Notes on the Minnich–Chen effective medium model: the part of a phonon's path that lies inside the particles

The model

I take spheres of radius a that do not overlap, placed at random in a host. Their number per volume is n, their volume fraction is f = 4πa³n/3, and the interface area per total volume is Φ = 4πa²n = 3f/a. The phonons are gray: the bulk host has one mean free path Λ_b and conductivity k_b, the bulk particle material has Λ_s and k_s. Heat capacity and group velocity keep their bulk values, so each conductivity scales with its mean free path.

Size effects enter by Matthiessen's rule. In the host, a collision length L is added to the bulk scattering:

k_h = k_b / (1 + Λ_b/L), with L = 1/(nπa²) = 4a/(3f) = 4/Φ.

In the particle the added length is the diameter:

k_p = k_s / (1 + Λ_s/(2a)).

Both go into the Hasselman–Johnson formula, which holds for Fourier conduction around spheres with an interface resistance R (area times temperature drop per heat flow) when each sphere responds to a mean field. I write it with R folded into the particle, K = k_p/(1 + R k_p/a):

k = k_h [K(1 + 2f) + 2k_h(1 − f)] / [K(1 − f) + k_h(2 + f)].

The assumption I want to examine sits in L = 4/Φ.

Where the assumption enters

I draw a long straight line of length ℓ through the composite. It meets every sphere whose centre lies within a of it, on average nπa²ℓ spheres. So 1/(nπa²) is the line length per sphere met, and that length includes the stretches inside the spheres.

A host phonon travels in the host. Setting its collision length equal to 1/(nπa²) therefore assumes that the particles take up no part of the line. This is the dilute assumption, f → 0, made in the collision length alone. The Hasselman–Johnson formula keeps its own f.

Dropping it

The distance b between the line and the centre of a sphere it meets is spread uniformly over a disc of radius a. The mean chord is

∫₀ᵃ 2√(a² − b²) (2b/a²) db = 4a/3.

The length inside spheres is then nπa²ℓ · 4a/3 = fℓ, which leaves (1 − f)ℓ in the host. If the host phonons are spread evenly in position and direction, they sample the host parts of such lines evenly, and the host path per encounter is

L′ = (1 − f)/(nπa²) = 4(1 − f)/Φ.

I check the factor on a geometry with a different shape: host layers of thickness H alternating with particle layers of thickness P. Phonons leaving an interface at angle θ to the normal carry the weight 2 cos θ sin θ, so the mean host path is ∫ (H/cos θ) 2 cos θ sin θ dθ = 2H, taken from 0 to π/2. Here Φ = 2/(H + P) and 1 − f = H/(H + P), so 4(1 − f)/Φ = 2H as well. The dilute form 4/Φ would give 2(H + P), a whole period too much for P = H/2 + H/2, that is, 4H in place of 2H when the layers are equally thick.

With x = Λ_bΦ/4, the host conductivity changes from k_b/(1 + x) to

k_h′ = k_b / (1 + x/(1 − f)).

The relative drop follows without expansion:

1 − k_h′/k_h = f x/(1 − f + x).

To first order in f at fixed x, this is the correction I was after:

δk_h/k_h = −f x/(1 + x).

Two limits help me read it. For x → ∞ the drop tends to f, and for any finite x it stays below f. For f → 0 at fixed radius, x itself is proportional to f, and the drop becomes 3Λ_b f²/(4a). The dilute form is thus right to first order in f, but its error at second order carries the factor Λ_b/a.

From the host to the composite

Differentiating the Hasselman–Johnson formula at fixed K gives

S = ∂ln k/∂ln k_h = 1 − 9f K k_h / {[K(1 + 2f) + 2k_h(1 − f)] [K(1 − f) + k_h(2 + f)]}.

The first correction to the composite is therefore

δk/k = −S f x/(1 + x).

The subtracted term in S is positive for 0 < f < 1, so S < 1: the composite loses a smaller fraction of its conductivity than the host does.

Silicon particles in germanium

The particles have a diameter of 10 nm. For the bulk conductivities I use the compiled values listed by the Ioffe Institute, 58 W/(m K) for Ge and 130 W/(m K) for Si, both without a stated temperature. The rest are assumed parameters of the model: Λ_b = 200 nm in the host, Λ_s = 250 nm in the particle material, and R = 5 × 10⁻⁹ m² K/W. They give k_p = 5.00 W/(m K) and K = 0.833 W/(m K).

In the table, k uses L = 4/Φ and k′ uses L′ = 4(1 − f)/Φ. Both are in W/(m K), and Φ is in 1/nm. "Drop" is 1 − k′/k from the full formulas, and "first order" is S f x/(1 + x).

f | Φ | x | k | k′ | drop (%) | first order (%)
0.05 | 0.0300 | 1.50 | 21.6 | 20.9 | 3.05 | 2.99
0.1 | 0.0600 | 3.00 | 12.6 | 11.6 | 7.59 | 7.40
0.2 | 0.120 | 6.00 | 6.32 | 5.26 | 16.8 | 16.4

The first-order result stays within one percentage point of the full drop in all three rows. The correction grows with f, and at f = 0.2 it takes 16.8 % off the composite conductivity.

How much of this hangs on my inputs? At f = 0.2, the drop in the host conductivity is 17.6 %. Halving Λ_b changes it to 15.8 %, and doubling Λ_b changes it to 18.8 %. The bound f holds whatever Λ_b is.

The relative drop 1 − k_h′/k_h = f x/(1 − f + x) and its bound f are plotted against the volume fraction for three host mean free paths, with the particle diameter held at 10 nm. Each curve starts flat, because the dilute form is right to first order in f, and then rises below the bound. The longer Λ_b is, the closer the drop comes to f.

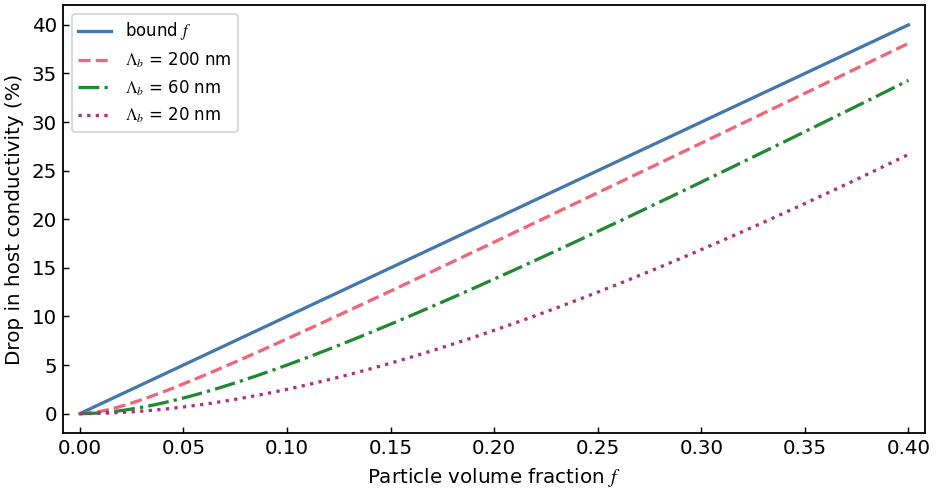

The particle length is a separate choice. The mean chord found above would put 4a/3 in the particle in place of 2a. With that length, the composite drop at f = 0.2 is 16.9 %, within half a percentage point of the value in the table. I keep the diameter so that the comparison changes one thing at a time.

What happens to the scaling with Φ

With L = 4/Φ, the host conductivity depends on the particles through Φ alone and falls as Φ rises. With L′ it also depends on f: at fixed Φ, more particle volume leaves less host path between encounters.

A pair of composites shows the size of this. Particles of 10 nm at f = 0.1 and particles of 20 nm at f = 0.2 have the same Φ. The dilute form gives both the same k_h. The corrected form puts k_h′ for the larger particles 8.77 % below that for the smaller ones.

The correction rests on the premises I kept: gray phonons spread evenly in position and direction, Matthiessen's rule, every encounter with a particle ending the free path, and the Hasselman–Johnson formula at the stated f. Under them, replacing Φ/4 by Φ/[4(1 − f)] in the host scattering rate removes the dilute assumption from the collision length.